Dear colleague,

When a periodic electron density is fitted by Gaussians in the Coulomb metric, the long range of the interaction forces the fit to carry the correct charge per cell. I derive this for you twice, in reciprocal space with matrix algebra and in real space with inequalities. Each route also gives the constant potential that appears when one Gaussian is neutralised by another.

## Definitions and claims

I use Hartree atomic units and count electron charge as positive. The slab lies in the $xy$ plane, with cell area $A$. The *sheet* is periodic in $x$ and $y$, and its cell is a prism of infinite height. The *stack* repeats the sheet along $z$ with period $L$, and its cell has volume $V=AL$. For a localised function $f$, let $Q_f=\int f\,d^3r$ and $\tilde f(\mathbf r)=\sum_{\mathbf R}f(\mathbf r-\mathbf R)$, summed over the lattice of the geometry in question.

The density $\rho$ assigned to one cell has charge $Q$. We fit it with finitely many auxiliary functions $\chi_i$ of charges $q_i$. All these functions are real, finite sums of polynomials times Gaussians. The $\tilde\chi_i$ are linearly independent, and $\mathbf q\neq0$. The residual and its charge are

$$d=\rho-\sum_i c_i\chi_i,\qquad \delta=Q-\mathbf q\cdot\mathbf c .$$

To give a charged residual a finite energy per cell, I screen the interaction with a parameter $\lambda>0$:

$$(f|h)_\lambda=\int_{\rm cell}d^3r\,\tilde f(\mathbf r)\int d^3r'\,\frac{e^{-\lambda|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}\,\tilde h(\mathbf r').\tag{1}$$

The fit minimises $E_\lambda(\mathbf c)=(d|d)_\lambda$. It therefore solves $M\mathbf c=\mathbf b$, with $M_{ij}=(\chi_i|\chi_j)_\lambda$ and $b_i=(\chi_i|\rho)_\lambda$. There are three claims.

**The metric.** There is a form $(f|h)'$, independent of $\lambda$, such that

$$(f|h)_\lambda=g\,Q_fQ_h+(f|h)'+O(\lambda),\qquad g_{\rm stack}=\frac{4\pi}{V\lambda^2},\qquad g_{\rm sheet}=\frac{2\pi}{A\lambda}.\tag{2}$$

With $J'_{ij}=(\chi_i|\chi_j)'$ and $b'_i=(\chi_i|\rho)'$, this gives $M=J'+g\,\mathbf q\mathbf q^T+O(\lambda)$.

**The constraint.** As $\lambda\to0$, the fit tends to the vector $\mathbf c^*$ that minimises $(d|d)'$ subject to $\mathbf q\cdot\mathbf c=Q$.

**The compensation.** Let $\gamma_a=(a/\pi)^{3/2}e^{-ar^2}$, which has unit charge, and let $s=\gamma_a-\gamma_\eta$. The unscreened potential $v$ of $s$, taken to vanish at infinity, is short-ranged. Its lattice sum has the cell integral and, in the stack, the cell average

$$\int_{\rm cell}\tilde v\,d^3r=\pi\left(\frac1\eta-\frac1a\right),\qquad \bar v=\frac{\pi}{V}\left(\frac1\eta-\frac1a\right).\tag{3}$$

This average enters the matrix elements of the stack, while those of the sheet need no such term:

$$(h|s)'_{\rm stack}=\int h\,\tilde v\,d^3r-Q_h\bar v,\qquad (h|s)'_{\rm sheet}=\int h\,\tilde v\,d^3r.\tag{4}$$

## First route: Fourier transforms and a bordered matrix

### The metric

Define $\hat f(\mathbf k)=\int f e^{-i\mathbf k\cdot\mathbf r}d^3r$, so that $\hat f(0)=Q_f$. The screened kernel has the transform $4\pi/(k^2+\lambda^2)$. In the stack, Parseval's theorem turns (1) into a sum over reciprocal lattice vectors,

$$(f|h)_\lambda=\frac{4\pi}{V}\sum_{\mathbf G}\frac{\hat f^*(\mathbf G)\,\hat h(\mathbf G)}{G^2+\lambda^2}.\tag{5}$$

The term $\mathbf G=0$ is $4\pi Q_fQ_h/(V\lambda^2)$. In every other term $G$ is at least the length of the shortest nonzero reciprocal vector, so setting $\lambda=0$ changes their sum by $O(\lambda^2)$. That sum at $\lambda=0$ is $(f|h)'$, which proves (2) for the stack.

In the sheet, $\mathbf G$ is two-dimensional and the wave number $k$ along $z$ is continuous:

$$(f|h)_\lambda=\frac2A\sum_{\mathbf G}\int_{-\infty}^{\infty}dk\,\frac{\hat f^*(\mathbf G,k)\,\hat h(\mathbf G,k)}{G^2+k^2+\lambda^2}.\tag{6}$$

The terms with $\mathbf G\ne0$ behave as before. At $\mathbf G=0$ the imaginary part of the numerator is odd in $k$ and drops out. Write the real part as $Q_fQ_h+B(k)$. Since $\int dk/(k^2+\lambda^2)=\pi/\lambda$, the constant contributes $2\pi Q_fQ_h/(A\lambda)$.

The function $B$ is smooth, even, bounded and zero at $k=0$. Hence $B/k^2$ is integrable, and its magnitude is bounded by a constant $C_0$. Setting $\lambda=0$ in $\int B\,dk/(k^2+\lambda^2)$ then changes that integral by at most $C_0\lambda^2\cdot\pi/\lambda=\pi C_0\lambda$. This proves (2) for the sheet, with

$$(f|h)'=\frac2A\int\frac{B(k)}{k^2}\,dk+\frac2A\sum_{\mathbf G\ne0}\int\frac{\hat f^*\hat h}{G^2+k^2}\,dk .$$

For neutral $f$, the form $(f|f)'$ in either geometry adds up $|\hat f|^2$ with positive weights, so it is positive unless $\tilde f=0$. By linear independence, $\mathbf x^TJ'\mathbf x>0$ for every nonzero $\mathbf x$ with $\mathbf q\cdot\mathbf x=0$.

### The constraint

Write $M=J_\lambda+g\,\mathbf q\mathbf q^T$ and $\mathbf b=\mathbf b_\lambda+gQ\,\mathbf q$. By (2), $J_\lambda$ and $\mathbf b_\lambda$ differ from $J'$ and $\mathbf b'$ by $O(\lambda)$. Introduce the extra unknown $\mu=g(\mathbf q\cdot\mathbf c-Q)$. The equations $M\mathbf c=\mathbf b$ are then equivalent to

$$\begin{pmatrix}J_\lambda&\mathbf q\\ \mathbf q^T&-1/g\end{pmatrix}\begin{pmatrix}\mathbf c\\ \mu\end{pmatrix}=\begin{pmatrix}\mathbf b_\lambda\\ Q\end{pmatrix},\tag{7}$$

in which every entry has a finite limit.

The limiting matrix is invertible. To see this, suppose that $J'\mathbf x+\nu\mathbf q=0$ and $\mathbf q\cdot\mathbf x=0$. Multiplying the first equation by $\mathbf x^T$ gives $\mathbf x^TJ'\mathbf x=0$, so $\mathbf x=0$, and then $\nu=0$. The solution of (7) therefore lies within $O(\lambda)$ of the solution of

$$J'\mathbf c^*+\mu_0\mathbf q=\mathbf b',\qquad \mathbf q\cdot\mathbf c^*=Q.\tag{8}$$

These are the stationarity conditions of $(d|d)'+2\mu_0(\mathbf q\cdot\mathbf c-Q)$, with Lagrange multiplier $\mu_0$. Positivity on neutral vectors makes the stationary point the unique constrained minimum. The definition of $\mu$ also gives the charge error at finite screening:

$$\delta=-\frac{\mu_0+O(\lambda)}{g}.\tag{9}$$

For $\mu_0\neq0$, it vanishes as $\lambda$ in the sheet and as $\lambda^2$ in the stack.

### The compensation

Since $\hat\gamma_a=e^{-k^2/4a}$, with $k$ now the length of the full wave vector,

$$\hat v(\mathbf k)=\frac{4\pi}{k^2}\left(e^{-k^2/4a}-e^{-k^2/4\eta}\right)=4\pi\int_{1/4a}^{1/4\eta}e^{-k^2t}\,dt .$$

The last form shows that $v$ is a superposition of Gaussians of bounded width, so it is short-ranged. Its integral over space is $\hat v(0)=\pi(1/\eta-1/a)$. The translated cells fill space, so this is also the cell integral of $\tilde v$, which proves (3).

In the stack, $\int h\,\tilde v\,d^3r=V^{-1}\sum_{\mathbf G}\hat h^*\hat v$. The terms with $\mathbf G\ne0$ make up $(h|s)'$, and the remaining term is $Q_h\bar v$. In the sheet, $Q_s=0$ means that nothing is subtracted in forming $B$. The primed form is then the complete Parseval expression for $\int h\,\tilde v\,d^3r$. This proves (4).

## Second route: field equations and a variational bound

### The metric

The inner integral in (1) is a potential $u$ that obeys

$$(-\nabla^2+\lambda^2)\,u=4\pi\tilde h,\qquad (f|h)_\lambda=\int_{\rm cell}\tilde f\,u\,d^3r .$$

In the stack, integrate the field equation over a cell. The Laplacian contributes nothing, by periodicity, so the mean potential is $\bar u=4\pi Q_h/(V\lambda^2)$. Its contribution to $(f|h)_\lambda$ is $Q_f\bar u=g\,Q_fQ_h$.

The remainder $w=u-\bar u$ has zero mean and the source $4\pi(\tilde h-Q_h/V)$. On periodic functions of zero mean, Poincaré's inequality states that $\int|\nabla w|^2\ge\sigma\int w^2$, with $\sigma>0$ fixed by the cell. On these functions the inverse of $-\nabla^2+\lambda^2$ thus has norm at most $1/\sigma$, even at $\lambda=0$. Call the unscreened solution $w_0$. Subtracting the two field equations gives

$$(-\nabla^2+\lambda^2)(w-w_0)=-\lambda^2w_0,\qquad \|w-w_0\|\le\frac{\lambda^2}{\sigma}\|w_0\|,$$

in the root-mean-square norm. This proves (2) for the stack, with $(f|h)'=\int_{\rm cell}\tilde f\,w_0\,d^3r$.

In the sheet, split $u$ into its planar average $\bar u(z)$ and a remainder $w$. Poincaré's inequality holds for $w$ in each plane, so $w$ converges to a limit $w_0$ as before. With $n_h(z)=\int h\,dx\,dy$, the average obeys $-\bar u''+\lambda^2\bar u=4\pi n_h/A$. The Green's function of this equation decays on both sides of the source and has a jump in slope of $-4\pi/A$, so

$$\bar u(z)=\frac{2\pi}{A\lambda}\int e^{-\lambda|z-z'|}\,n_h(z')\,dz'.\tag{10}$$

For $\xi\ge0$ we have $0\le e^{-\xi}-1+\xi\le\xi^2/2$. The exponential can therefore be replaced by $1-\lambda|z-z'|$, with an error in $(f|h)_\lambda$ bounded by $\lambda$ times a finite second moment. The constant term gives $2\pi Q_fQ_h/(A\lambda)$, and (2) follows with

$$(f|h)'=-\frac{2\pi}{A}\iint n_f(z)\,|z-z'|\,n_h(z')\,dz\,dz'+\int_{\rm cell}\tilde f\,w_0\,d^3r .$$

The primed forms of the two routes agree, because each is the limit of $(f|h)_\lambda-gQ_fQ_h$.

For neutral $h$, the limiting potential $u_0$ solves $-\nabla^2u_0=4\pi\tilde h$. In the sheet it is bounded, and its gradient vanishes as $|z|\to\infty$. Integration by parts therefore leaves no surface term in either geometry:

$$(h|h)'=\frac1{4\pi}\int_{\rm cell}|\nabla u_0|^2\,d^3r .$$

This is positive unless $\tilde h=0$. Because the basis is finite and independent, there is a $\kappa>0$ such that $(X|X)'\ge\kappa|\mathbf x|^2$ for every neutral combination $X=\sum_i x_i\chi_i$.

### The constraint

By this bound, $(d|d)'$ has a unique minimum $\mathbf c^*$ on the plane $\mathbf q\cdot\mathbf c=Q$. Its residual $d^*$ satisfies $(d^*|X)'=0$ for every neutral $X$. Fix a vector $\mathbf y$ with $\mathbf q\cdot\mathbf y=1$, and put $Y=\sum_i y_i\chi_i$. Any trial vector can be written as $\mathbf c=\mathbf c^*+\mathbf x-\delta\,\mathbf y$ with $\mathbf q\cdot\mathbf x=0$, and its residual is $d=d^*-X+\delta\,Y$. Inserting this into (2) gives

$$E_\lambda(\mathbf c)-E_\lambda(\mathbf c^*)=g\delta^2+(X|X)'+2\delta\,(d^*|Y)'-2\delta\,(X|Y)'+\delta^2(Y|Y)'+\varepsilon ,$$

where $|\varepsilon|$ is at most a constant times $\lambda(|\mathbf x|+|\delta|+|\mathbf x|^2+\delta^2)$.

The magnitude of the cross term $2\delta\,(X|Y)'$ is at most $\kappa|\mathbf x|^2/4$ plus a constant times $\delta^2$. For small enough $\lambda$, half of $g\delta^2$ outweighs all the other terms in $\delta^2$, and the part of $\varepsilon$ quadratic in $\mathbf x$ is below $\kappa|\mathbf x|^2/4$. Hence, for some constant $C$ independent of $\lambda$,

$$E_\lambda(\mathbf c)-E_\lambda(\mathbf c^*)\ge\frac g2\delta^2+\frac\kappa2|\mathbf x|^2-C|\delta|-C\lambda|\mathbf x| .$$

At the minimum of $E_\lambda$ the left side cannot be positive. Using $C|\delta|\le g\delta^2/4+C^2/g$ and $C\lambda|\mathbf x|\le\kappa|\mathbf x|^2/4+C^2\lambda^2/\kappa$, we find

$$\frac g4\delta^2+\frac\kappa4|\mathbf x|^2\le\frac{C^2}{g}+\frac{C^2\lambda^2}{\kappa}.\tag{11}$$

The right side vanishes as $\lambda\to0$. Both $\delta$ and $\mathbf x$ therefore tend to zero, and the fit tends to $\mathbf c^*$.

### The compensation

Gauss's law for the spherical charge $s$ gives

$$v(r)=\frac{\operatorname{erf}(\sqrt a\,r)-\operatorname{erf}(\sqrt\eta\,r)}{r},$$

which has a Gaussian tail. Green's second identity for $v$ and $r^2$ thus has no surface term. With $\nabla^2r^2=6$ and $\nabla^2v=-4\pi s$, it yields

$$\int v\,d^3r=-\frac{2\pi}{3}\int r^2s\,d^3r.\tag{12}$$

The second moment of $\gamma_a$ is $3/(2a)$, so the right side equals $\pi(1/\eta-1/a)$. Cutting space into cells gives (3).

Finally, $\tilde v$ and the limiting potential $u_0$ of $\tilde s$ are bounded solutions of the same Poisson equation. By Liouville's theorem they differ by a constant. In the stack $u_0$ has zero mean, so $u_0=\tilde v-\bar v$. In the sheet both vanish as $|z|\to\infty$, because $s$ has neither charge nor dipole moment, so $u_0=\tilde v$. Integrating against $h$ gives (4).

## A model graphene slab

Take a flat honeycomb lattice with an assumed lattice constant $\ell$ of 4.7 bohr. The lattice vectors $\boldsymbol\ell_1$ and $\boldsymbol\ell_2$ enclose the angle $2\pi/3$, so $A=\sqrt3\,\ell^2/2$, and the second site lies at $\boldsymbol\tau=(\boldsymbol\ell_1-\boldsymbol\ell_2)/3$. Define the unit charges $F_a(\mathbf r)=\tfrac12[\gamma_a(\mathbf r)+\gamma_a(\mathbf r-\boldsymbol\tau)]$.

The density is $Q$ times such a function, with an assumed charge $Q$ of 8 and an assumed exponent of 1 bohr⁻². The auxiliary functions $\chi_1$ and $\chi_2$ have the same form, with assumed exponents of 0.5 and 2 bohr⁻², so $\mathbf q=(1,1)^T$. The stack has an assumed period $L$ of 10 bohr. All the numbers below belong to this model.

The in-plane reciprocal vectors have $G^2=16\pi^2(m^2+mn+n^2)/(3\ell^2)$, with integers $m$ and $n$. Put $t=(1/a+1/b)/4$ and $p=\sqrt{G^2+\lambda^2}$. Then $\hat F_a^*\hat F_b=\cos^2[\pi(m-n)/3]\,e^{-(G^2+k^2)t}$, and the integral in (6) gives

$$(F_a|F_b)_\lambda=\frac{2\pi}{A}\,e^{\lambda^2t}\sum_{m,n}\cos^2\frac{\pi(m-n)}{3}\;\frac{\operatorname{erfc}(p\sqrt t)}{p}.$$

The term $m=n=0$ expands as $2\pi/(A\lambda)-4\sqrt{\pi t}/A+O(\lambda)$, and its finite part belongs to $J'$.

For the sheet, $J'$ has the eigenvalues −0.512 and 0.102 hartree. One is negative, so if you discarded the divergent term without imposing the constraint, $(d|d)'$ would have no minimum. With the constraint, (8) gives $c_1^*$ = 4.52, $c_2^*$ = 3.48 and $\mu_0$ = 0.140 hartree. For the stack, the sum (5) leads to $\mu_0$ = 0.0941 hartree. The table compares the charge error of the screened fit with the leading term of (9).

| Geometry | $\lambda$ (bohr⁻¹) | $\delta$ from $M\mathbf c=\mathbf b$ | $-\mu_0/g$ |
|---|---|---|---|
| sheet | 0.1 | −0.0414 | −0.0426 |
| sheet | 0.01 | −0.00424 | −0.00426 |
| stack | 0.1 | −0.0137 | −0.0143 |
| stack | 0.01 | −1.43 × 10⁻⁴ | −1.43 × 10⁻⁴ |

To illustrate (4), take $h=\rho/Q$ and the neutral function $\chi_2-\chi_1$, which is the mean of two compensated Gaussians. Two unit Gaussians whose centres are a distance $D$ apart interact with energy $\operatorname{erf}[D/(2\sqrt t)]/D$, and these energies supply the real-space sum.

In the sheet, the real-space sum is 0.14882 hartree and the primed element from reciprocal space is 0.14882 hartree. In the stack, the corresponding values are 0.14882 and 0.12419 hartree. Their difference is $\bar v$ = 0.02463 hartree, or 0.670 eV for a unit charge. By (3), this offset falls as $1/L$ at fixed cell area.

## What each route assumes

**Both routes** use real functions with the periodicity of the lattice, a finite and linearly independent auxiliary set, and at least one charged auxiliary function. Both take $\lambda\to0$ at fixed basis and fixed cell. Neither requires $J'$ to be invertible or positive on charged vectors.

The fixed cell matters for the form of $g$. Summing the kernel of (10) over layers spaced by $L$ gives, at $z=z'$, the geometric series $[2\pi/(A\lambda)]\coth(\lambda L/2)$. Its leading term is $4\pi/(V\lambda^2)$ when $\lambda\to0$ at fixed $L$, and it tends to $2\pi/(A\lambda)$ when $L\to\infty$ at fixed $\lambda$. The two coefficients in (2) thus correspond to the two orders of these limits.

The sum over layers, $[2\pi/(A\lambda)]\coth(\lambda L/2)$, is plotted against $\lambda$ together with the two coefficients in (2), for the model cell with $A$ = 19.1 bohr² and $L$ = 10 bohr. It follows $g_{\rm sheet}$ when the screening length $1/\lambda$ is much shorter than the period, and $g_{\rm stack}$ when that length spans many layers. The two coefficients cross at $\lambda=2/L$ = 0.20 bohr⁻¹.

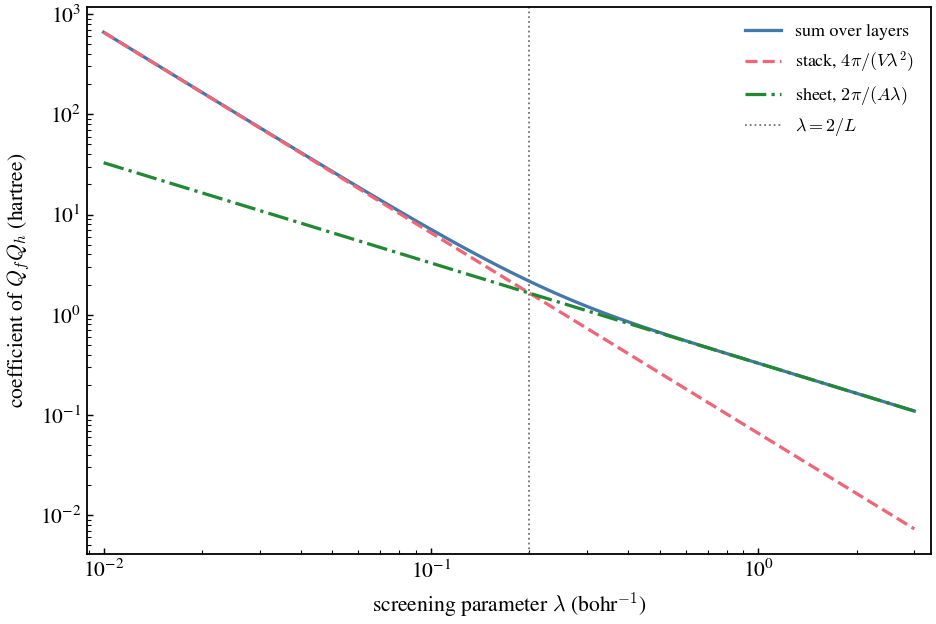

**The first route** needs the transform of the kernel, and transforms of the functions that are smooth at the origin and decay fast enough for (5) and (6) to converge. It rests on the invertibility of the limiting bordered matrix, from which it obtains the leading coefficient of the charge error in (9). Its proof of (3) uses the explicit transform of a Gaussian.

**The second route** needs the field equation of the kernel, Poincaré's inequality on the cell and finite second moments along $z$. Its variational step uses the form (2), the divergence of $g$ and positivity on neutral functions. The bound (11), and with it the constrained limit, therefore holds for any regularisation with these three properties. Its proof of (12) uses neutrality, spherical symmetry and rapid decay, so for any charge with those properties the cell average of the potential in the stack is $-2\pi/3$ times the second moment of the charge, divided by the cell volume $V$.